## Question: Why does my oxygen partition coefficient drift from one nitrogen flush to the next?

I'm working on an exercise about stripping dissolved oxygen from water at 298.15 K with nitrogen. A closed rigid vessel holds 1000 cm³ of water and 25 cm³ of headspace. In each cycle the headspace gas is replaced by fresh dry nitrogen at 100 kPa, the vessel is closed, and it is shaken until liquid and gas are in equilibrium. Then the dissolved oxygen is read.

These readings were made up for the exercise and rounded like a meter's display:

| Cycles completed, $n$ | Dissolved oxygen (mg/m³) |
|---|---|
| 0 | 8210 |
| 3 | 1490 |
| 6 | 354 |
| 9 | 158 |

Each reading has an independent standard uncertainty of 1 % of its value, rounding included. The volume ratio $V_G/V_L$ has a standard uncertainty of 0.8 %.

I used

$$\frac{c_n}{c_0}=\left[1+\frac{V_G}{L\,V_L}\right]^{-n},$$

where $L$ is the liquid-to-gas concentration ratio at equilibrium, and solved for $L$. I get 0.0326 from the reading at $n=3$, 0.0363 from $n=6$ and 0.0454 from $n=9$. But $L$ should be a constant!

What is the right $L$, and how well do these data fix it? And how many cycles do I need to get down to 60 mg/m³?

---

## Answer

Your formula assumes oxygen-free nitrogen. The readings fit a constant $L$ once the nitrogen is allowed to carry some oxygen. That oxygen sets a floor of about 118 mg/m³, so with this nitrogen, at your temperature and fill pressure, no number of cycles reaches your target.

### The balance with impure nitrogen

Let $g$ be the oxygen concentration in the fresh gas, as mass per volume, and let $r=V_G/V_L$. I assume that

- $L$ is constant (Henry's law at fixed temperature),
- both volumes stay fixed,
- oxygen is neither consumed nor leaked in,
- swapping the gas leaves the dissolved oxygen unchanged until the vessel is closed.

The oxygen present just after closing equals the oxygen present at equilibrium:

$$V_L c_{n-1}+V_G\,g=V_L c_n+V_G\frac{c_n}{L}.$$

Solving for $c_n$ gives

$$c_n=\frac{c_{n-1}+r g}{1+r/L}.$$

Setting $c_n=c_{n-1}=c_*$ gives the fixed point $c_*=Lg$. Subtracting it from both sides leaves

$$c_n-c_*=q\,(c_{n-1}-c_*),\qquad q=\frac{L}{L+r},$$

and therefore

$$c_n=c_*+(c_0-c_*)\,q^n .$$

For $g=0$ this is your formula. For $g>0$ we have $c_n=q^nc_0+(1-q^n)c_*>q^nc_0$. Your formula reads the extra oxygen as weaker stripping, so it returns too large an $L$. As $n$ grows, $c_n$ tends to $c_*$, the ratio $(c_0/c_n)^{1/n}$ tends to 1, and the apparent $L$ grows without bound. That is your drift.

### Solving for the parameters

Your readings are equally spaced in $n$. Call them $y_0,y_1,y_2,y_3$ and let $u=q^3$. Then $y_k=c_*+(c_0-c_*)u^k$, apart from errors. Differences remove the floor:

$$u=\frac{y_1-y_2}{y_0-y_1},\qquad c_*=\frac{y_0y_2-y_1^2}{y_0+y_2-2y_1}.$$

The partition coefficient follows from $q=u^{1/3}$:

$$L=\frac{r\,q}{1-q}.$$

The first three readings give $u=$ 0.169, $q=$ 0.553, $L=$ 0.0309 and $c_*=$ 122.9 mg/m³.

The fourth reading is still unused, so it can test the model. Successive differences shrink by the factor $u$, which predicts $y_3=y_2-(y_1-y_2)^2/(y_0-y_1)$. Define the mismatch, prediction minus reading, as

$$h=y_2-\frac{(y_1-y_2)^2}{y_0-y_1}-y_3 .$$

Here $h=$ 4.0 mg/m³. Whether that is small depends on its error, which comes next.

### How reading errors carry through

Differentiate the three expressions, and write the results with $u$ and $d=y_0-y_1$:

| Reading | $\partial c_*/\partial y$ | $\partial u/\partial y$ | $\partial h/\partial y$ |
|---|---|---|---|
| $y_0$ | $u^2/(1-u)^2$ | $-u/d$ | $u^2$ |
| $y_1$ | $-2u/(1-u)^2$ | $(1+u)/d$ | $-u(2+u)$ |
| $y_2$ | $1/(1-u)^2$ | $-1/d$ | $1+2u$ |
| $y_3$ | 0 | 0 | $-1$ |
| **Sum** | 1 | 0 | 0 |

For $L$, take the logarithm of $L=rq/(1-q)$ and use $\delta q/q=\delta u/(3u)$:

$$\delta\ln L=\frac{\delta u}{3u(1-q)}+\frac{\delta r}{r}.$$

To first order, with independent reading errors of standard deviation $s_i$, any two derived quantities $f$ and $k$ have the covariance

$$\mathrm{Cov}(f,k)=\sum_i\frac{\partial f}{\partial y_i}\frac{\partial k}{\partial y_i}\,s_i^2 ,$$

and $f=k$ gives the variance. The error in $r$ enters $L$ separately and adds its own relative variance.

From three readings this yields

- $L=$ 0.0309 ± 0.0005,
- $c_*=$ 122.9 ± 9.5 mg/m³.

The standard deviation of $h$ is 7.8 mg/m³. The mismatch is smaller than that, so the fourth reading agrees with the model.

### Using the fourth reading as well

Since the true value of $h$ is zero, you can subtract any multiple of $h$ from an estimate $\theta$ without shifting its mean, to first order. The variance of $\theta-Kh$ is

$$\mathrm{Var}(\theta)-2K\,\mathrm{Cov}(\theta,h)+K^2\,\mathrm{Var}(h).$$

Setting the derivative with respect to $K$ to zero gives the best multiple and the variance that remains:

$$K=\frac{\mathrm{Cov}(\theta,h)}{\mathrm{Var}(h)},\qquad
\mathrm{Var}_{\rm new}=\mathrm{Var}(\theta)-\frac{\mathrm{Cov}(\theta,h)^2}{\mathrm{Var}(h)}.$$

Apply this once with $\theta=c_*$ and once with $\theta=\ln L$. For the floor, $K=$ 1.20. The results from all four readings are

- **$L=$ 0.0311 ± 0.0004**,
- **$c_*=$ 118.2 ± 2.2 mg/m³**.

The floor's standard deviation has dropped by a factor of 4.4. With three readings, the floor is an extrapolation from points well above it. The reading at $n=9$ lies close to it.

As a check, put these two parameters back into the model and start from your first reading:

| $n$ | Model (mg/m³) | Reading (mg/m³) |
|---|---|---|
| 3 | 1500 | 1490 |
| 6 | 353 | 354 |
| 9 | 158 | 158 |

Each difference is smaller than the standard uncertainty of that reading.

Can more cycles with this nitrogen bring the water down to your target? The plot shows the dissolved oxygen against $n$ for the fitted $L$ and $c_*$, and for the same $L$ with oxygen-free nitrogen, both starting from 8210 mg/m³ with $r=$ 0.025. Your readings follow the curve that levels off at the floor, above the target of 60 mg/m³, while the oxygen-free curve keeps falling and crosses the target.

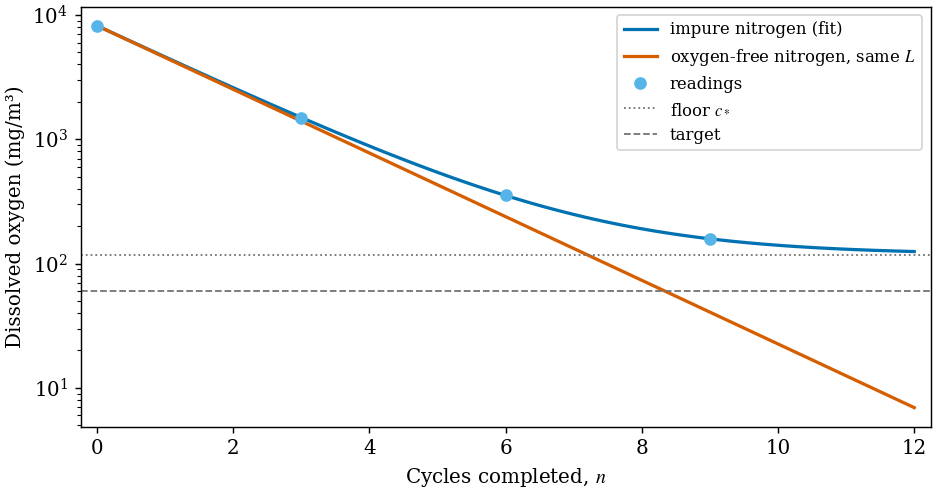

### How much oxygen is in the nitrogen?

The floor gives $g=c_*/L$. With $m$ the mass of an O₂ molecule, 31.998 amu, and $p$ the fill pressure, the ideal-gas law turns this into a mole fraction:

$$x=\frac{g\,k_BT}{m\,p}=\frac{c_*\,k_BT}{L\,m\,p}.$$

The errors of $c_*$ and $L$ come from the same readings, so they can't be combined as if they were independent. Taking $T$ and $p$ as exact,

$$\left(\frac{\delta x}{x}\right)^2_{\rm rms}=\frac{\mathrm{Var}(c_*)}{c_*^2}+\mathrm{Var}(\ln L)-\frac{2\,\mathrm{Cov}(c_*,\ln L)}{c_*}+\left(\frac{s_r}{r}\right)^2,$$

where the first three terms hold the reading errors and $s_r$ is the standard uncertainty of $r$. After the update, the covariance is

$$\mathrm{Cov}_{\rm new}(c_*,\ln L)=\mathrm{Cov}(c_*,\ln L)-\frac{\mathrm{Cov}(c_*,h)\,\mathrm{Cov}(\ln L,h)}{\mathrm{Var}(h)}.$$

It is negative here: an error that raises the inferred floor tends to lower the inferred $L$. Both changes raise $x$, so the covariance term widens its error. The result is

**$x=$ (0.294 ± 0.008) %.**

Leaving out the covariance term would give ± 0.006 %, which is too small.

### An error these data can't reveal

Suppose the meter adds the same offset $b$ to every reading. The column sums in the table tell you what happens:

- $u$, and with it $L$, doesn't change.
- $h$ doesn't change, so the fourth reading raises no alarm.
- The inferred floor shifts by exactly $b$.

So what you have measured is $Lg+b$. More cycles won't separate the two terms, and neither will a different headspace volume, because $r$ doesn't appear in the floor.

The fill pressure does separate them. At fixed $x$ and $T$, $g$ is proportional to $p$. Repeat the run with the same nitrogen at $2p$, and assume that $L$ and $b$ don't depend on pressure. The two measured floors are then

$$F_1=Lg+b,\qquad F_2=2Lg+b,$$

so that

$$Lg=F_2-F_1,\qquad b=2F_1-F_2 .$$

If both floors have independent errors of standard deviation $s_F$, then $b$ has the standard deviation $\sqrt{2^2+1^2}\,s_F=\sqrt5\,s_F$. With the floor error found above, that is 4.9 mg/m³.

### Your target

Take $b=0$. Since $c_n-c_*=(c_0-c_*)q^n$ is positive for every $n$, the concentration stays above $c_*$. Your target of 60 mg/m³ lies below the floor, so at this temperature and fill pressure you need cleaner nitrogen, not more cycles.

At fixed temperature and fill pressure the floor is proportional to $x$. A target $c_t$ therefore requires

$$x_{\rm new}<x\,\frac{c_t}{c_*},$$

which is 0.15 % oxygen here. At that limit the target is approached but not reached in a finite number of cycles. For a new floor $c_*'$ below the target, the condition $c_n\le c_t$ gives

$$n\ge\frac{\ln\left[(c_0-c_*')/(c_t-c_*')\right]}{\ln(1/q)} .$$

For example, nitrogen with one tenth of the present oxygen fraction has $c_*'=$ 11.8 mg/m³. Starting again from 8210 mg/m³, the best-fit parameters give **9 cycles**, after which the water holds 52.4 mg/m³.